A tantalum nitride barrier is to be grown by atomic layer deposition in long trenches, 25 nm wide and 1000 nm deep. Each precursor pulse may last 50 ms and may leave at most 1% of any surface bare. The finished film is 2 nm thick on each side wall. The sticking probability $s$ on a bare surface is known only to lie between 0.01 and 0.1. The pressure can be set in steps of 0.01 Torr. Choose the lowest setting that leaves at least 15% exposure to spare in every cycle.

The curves come from a model in which molecules collide only with walls and adsorb irreversibly. The aspect ratio $a$ is depth over width. What counts is the exposure, pressure times time, so a pulse time read at 0.01 Torr can be converted to any other pressure for which the model holds.

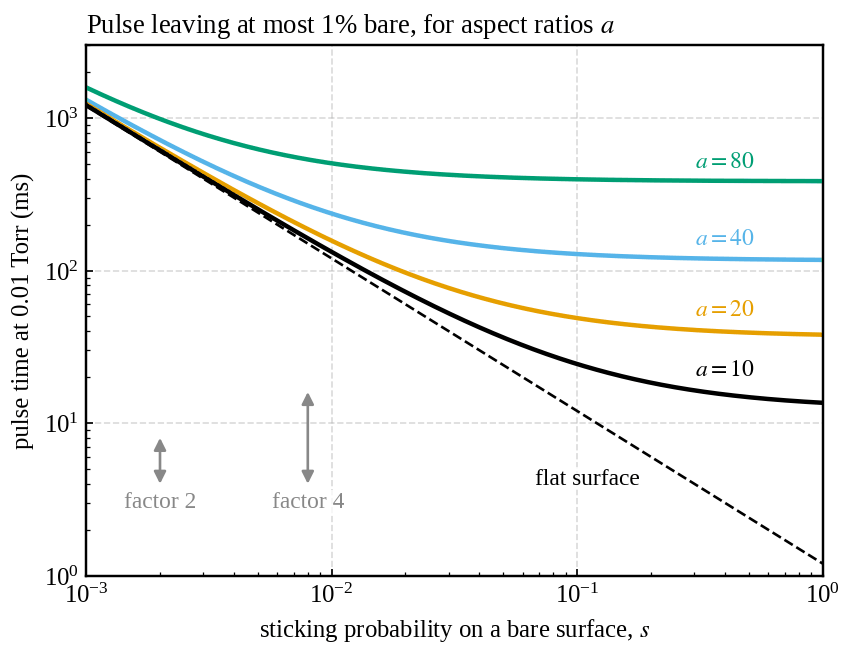

**Worst sticking.** Every curve falls to the right, so design for $s = 0.01$. The pulse time there has two parts: the time $t_\text{flat}$ that a flat surface would need, and an extra time for the trench geometry. Read $t_\text{flat}$ from the dashed line at $s = 0.01$.

In this model the extra time does not depend on $s$. At the right edge the flat part is only about 1 ms, so the solid curves there show the extra time almost alone. The fresh trench has $a = 1000/25 = 40$; read its extra time $t_{40}$ at that edge.

**Worst cycle.** The film narrows the opening to 21 nm, so the last cycles see $a \approx 1000/21 \approx 48$, for which no curve is drawn. Use the grey arrows as rulers: at the right edge, the step from $a = 40$ up to $a = 80$ lies between factors of 2 and 4, at about 3.3. If the extra time grows as a power of $a$ between these curves, the power is $\ln 3.3/\ln 2 \approx 1.72$. Narrowing then multiplies the extra time by

$$\left(\frac{25}{21}\right)^{1.72} \approx 1.35.$$

The flat part does not grow. At $s = 0.01$ it is about half of the fresh trench's pulse, so the whole pulse lengthens by only about 17%. Poor sticking makes the pulse longer, but less sensitive to narrowing in relative terms.

**Pressure.** The last cycle needs

$$P = 0.01\ \text{Torr} \times \frac{t_\text{flat} + 1.35\,t_{40}}{50\ \text{ms}}.$$

With your readings, this should come to about 0.055 Torr. A setting of 0.06 Torr would work on paper, but with only some 8% to spare.

**Choice: 0.07 Torr**, with a margin of about 25% in exposure for the last cycle and more for the first. The margin can absorb small reading errors, but it is no guarantee against desorption, blocking by reaction products or a limited precursor supply, which the model leaves out. Check the coverage at the trench walls before fixing the recipe.